# Total Thomas–Fermi energy of neutral bismuth

## Problem

A neutral bismuth atom has nuclear charge number $Z=$ 83. Treat it in the nonrelativistic Thomas–Fermi model at zero temperature: a point nucleus, a spherical electron density $n(r)$ with two spin states, and no exchange or correlation energy. The electrostatic energy of the separated nucleus and electrons is zero.

Data: the Bohr radius is $a_0=$ 0.529177 Å, and one hartree is $E_h=k/a_0=$ 27.2114 eV. Here $k=e^2/(4\pi\varepsilon_0)$, and $a_0=\hbar^2/(mk)$.

For part 3, a trial profile is given, with $y=\sqrt x$:

$$\varphi=\left(\frac{1+p_1y+p_2y^2}{1+p_1y+q_2y^2+q_3y^3+q_4y^4+q_5y^5}\right)^2$$

| $p_1$ | $p_2$ | $q_2$ | $q_3$ | $q_4$ | $q_5$ |
|---|---|---|---|---|---|
| 1.81061 | 0.60112 | 1.39515 | 0.77112 | 0.21465 | 0.04793 |

1. Find how the screening function behaves near the nucleus and far from it.
2. Express the total energy through the initial slope of that function.
3. Bracket the slope and evaluate the energy in hartree and keV.

## Step 1. Remove the units

Write an electron's potential energy as $-kZ\chi(r)/r$. Near the nucleus the bare attraction must remain, so $\chi(0)=1$. For a neutral atom $\chi\to0$ at infinity.

The highest occupied level lies at zero energy, so the largest kinetic energy at each radius equals the depth of the potential:

$$\frac{\hbar^2}{2m}(3\pi^2n)^{2/3}=\frac{kZ\chi}{r}
\quad\Rightarrow\quad
n=\frac{1}{3\pi^2}\left(\frac{2Z\chi}{a_0r}\right)^{3/2}.$$

Poisson's equation for $r>0$ gives $Z\,d^2\chi/dr^2=4\pi r\,n$.

**Predict:** if $r=bx$, which choice of $b$ removes every constant from the equation?

Substitution gives

$$\frac{d^2\chi}{dx^2}=\frac{4}{3\pi Z}\left(\frac{2Zb}{a_0}\right)^{3/2}\frac{\chi^{3/2}}{x^{1/2}}.$$

Setting the prefactor to 1 yields

$$b=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{Z^{1/3}},\qquad
\chi''=\frac{\chi^{3/2}}{x^{1/2}}.$$

Primes now mean derivatives with respect to $x$. For bismuth, $b=$ 0.1074 Å.

## Step 2. Look near the nucleus

Let $B=-\chi'(0)$.

**Predict:** does the next term after $-Bx$ carry $x^2$, or another power?

At leading order $\chi=1$ on the right, so $\chi''\simeq x^{-1/2}$. Two integrations give $\tfrac43x^{3/2}$. Putting $1-Bx$ into the right side adds $-\tfrac32Bx^{1/2}$ to $\chi''$, hence $-\tfrac25Bx^{5/2}$ to $\chi$:

$$\chi=1-Bx+\frac43x^{3/2}-\frac25Bx^{5/2}+\cdots$$

This local calculation works for any $B$. The condition at infinity has to select its value.

## Step 3. Look far away

Seek a decaying power $\chi\simeq Ax^{-p}$.

**Predict:** match the powers first, then the coefficients. What is $p$?

The powers require $p+2=\tfrac32p+\tfrac12$, so $p=3$. The coefficients then require $p(p+1)A=A^{3/2}$, so $A=p^2(p+1)^2=144$.

Now perturb the tail:

$$\chi=\frac{144}{x^3}\left(1-Fx^{-s}\right),\qquad s>0.$$

To first order in $F$, the left side multiplies the correction by $(s+3)(s+4)$. On the right, the exponent $3/2$ multiplies it by $\tfrac32p(p+1)$ with $p=3$. Therefore

$$s^2+7s-6=0,\qquad s=\frac{\sqrt{73}-7}{2}.$$

Numerically, $s=$ 0.7720. The other root is negative and would give a correction that grows relative to the leading tail, so the decaying form excludes it. The constant $F$ stays free in this local calculation.

The leading tail has a consequence in physical units. Since $Zb^3$ does not contain $Z$,

$$-\frac{kZ\chi}{r}\simeq-\frac{(9\pi)^2}{8}\,\frac{k a_0^3}{r^4}.$$

The leading far potential energy is the same for every $Z$ in this model.

## Step 4. Connect the two ends

Consider positive solutions with the two end forms just found. Define

$$J[\varphi]=\int_0^\infty\left(\frac{\varphi'^2}{2}+\frac{2}{5}\frac{\varphi^{5/2}}{x^{1/2}}\right)dx$$

for nonnegative functions with $\varphi(0)=1$, finite $J$ and $\varphi\to0$ at infinity.

**Predict:** can another such function give a smaller $J$ than $\chi$?

Both terms are convex, so each lies above its tangent at $\chi$. Thus

$$J[\varphi]-J[\chi]\ge\int_0^\infty\left[\chi'(\varphi'-\chi')+\frac{\chi^{3/2}}{x^{1/2}}(\varphi-\chi)\right]dx
=\Big[\chi'(\varphi-\chi)\Big]_0^\infty=0.$$

The middle step uses the differential equation. The boundary term vanishes at the origin because both functions equal 1 there, and at infinity because $\chi'$ and both functions vanish. So $\chi$ minimises $J$.

To evaluate the minimum, set

$$A_1=\int_0^\infty\chi'^2dx,\qquad A_2=\int_0^\infty\frac{\chi^{5/2}}{x^{1/2}}dx.$$

Since $\chi^{5/2}/x^{1/2}=\chi\chi''$, integration by parts gives $A_2=B-A_1$. The near form supplies $B$ and the far form removes the upper boundary term.

A second relation follows from the stretched function $\chi(\lambda x)$, for which

$$J(\lambda)=\frac{\lambda A_1}{2}+\frac{2A_2}{5\sqrt\lambda}.$$

**Predict:** what must its derivative be at $\lambda=1$?

It must vanish, because $\lambda=1$ is the minimum. Hence $A_2=\tfrac52A_1$, and

$$A_1=\frac27B,\qquad A_2=\frac57B,\qquad J[\chi]=\frac37B.$$

Two solutions of this kind would both minimise $J$ and would therefore share the same $B$. This is how the whole interval fixes the slope.

## Step 5. Add the energies

The number of electrons in a shell is $4\pi r^2n\,dr=Zx\chi''dx$. Use the energy unit $W=kZ^2/b$.

**Kinetic energy.** The mean kinetic energy per electron is $\tfrac35$ of the local maximum $kZ\chi/r$:

$$T=\frac35W\int_0^\infty\chi\chi''dx=\frac35WA_2=\frac37WB.$$

**Attraction to the nucleus.** Each electron contributes $-kZ/r$:

$$V_{en}=-W\int_0^\infty\chi''dx=-WB.$$

**Repulsion between electrons.** Removing the nuclear part from the potential energy leaves $kZ(1-\chi)/r$.

**Predict:** why does a factor $\tfrac12$ appear when this is summed over electrons?

Each pair would otherwise be counted twice. Therefore

$$V_{ee}=\frac W2\int_0^\infty(1-\chi)\chi''dx=\frac W2(B-A_2)=\frac17WB.$$

The sum is

$$\boxed{E=-\frac37\,\frac{e^2}{4\pi\varepsilon_0}\,\frac{BZ^2}{b}}$$

The ratio $k/b$ is an energy, so $E$ has the required unit. Because $b\propto Z^{-1/3}$, the energy is proportional to $Z^{7/3}$.

## Step 6. Bracket the slope

The minimum principle gives an upper bound at once: $B\le\tfrac73J[\varphi]$.

**Predict:** what else is needed before a numerical value can be trusted?

A lower bound is needed. Take $\sigma=\varphi'$ for the given trial profile. The inequality $\tfrac12\chi'^2\ge\sigma\chi'-\tfrac12\sigma^2$ and an integration by parts give

$$J[\chi]\ge-\sigma(0)-\int_0^\infty\frac{\sigma^2}{2}dx+\int_0^\infty\left(\frac{2}{5}\frac{\chi^{5/2}}{x^{1/2}}-\sigma'\chi\right)dx.$$

Minimise the last bracket over $\chi\ge0$ at each $x$. For $\sigma'>0$ the minimum is at $\chi^{3/2}=x^{1/2}\sigma'$; otherwise it is at zero. With $(\sigma')_+=\max(\sigma',0)$,

$$J[\chi]\ge-\sigma(0)-\int_0^\infty\left[\frac{\sigma^2}{2}+\frac35x^{1/3}(\sigma')_+^{5/3}\right]dx.$$

Numerical integration of the two bounds, multiplied by $\tfrac73$, gives

- lower bound: $B\ge$ 1.588071
- upper bound: $B\le$ 1.588071

Their midpoint is $B=$ 1.588. The given trial coefficients need no separate justification, since the inequalities hold for this profile whatever its origin.

Step 2, the expansion near the nucleus, is plotted here with $B=$ 1.588 beside the trial profile $\varphi$. All the curves leave the nucleus together, but the straight line $1-Bx$ soon falls well below the profile. The $x^{3/2}$ term overshoots it, and the $x^{5/2}$ term brings the expansion closer again, slightly below the profile.

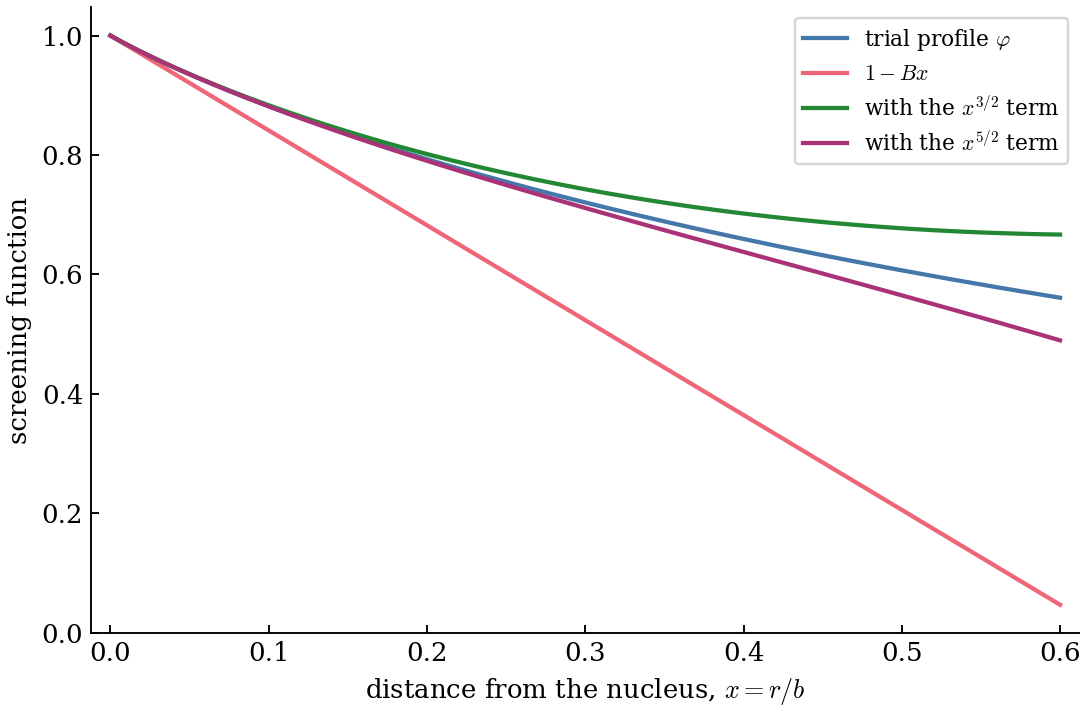

## Step 7. Evaluate bismuth

The energy unit is $W=$ 3.394 × 10⁴ hartree. The three contributions are:

| Contribution | Formula | Energy in hartree |
|---|---|---|
| Kinetic | $\tfrac37WB$ | 2.310 × 10⁴ |
| Nuclear attraction | $-WB$ | −5.390 × 10⁴ |
| Electron repulsion | $\tfrac17WB$ | 7700 |

**Predict:** before adding them, what should $E/T$ be?

The formulas give $E/T=-1$. The total is

**$E=$ −2.310 × 10⁴ hartree $=$ −628.6 keV.**

Equivalently, inserting $b$ gives $E=-C\,Z^{7/3}E_h$, with

$$C=\frac{6B}{7}\left(\frac{4}{3\pi}\right)^{2/3}$$

and $C=$ 0.7687. This is the total energy of neutral bismuth within the stated Thomas–Fermi model.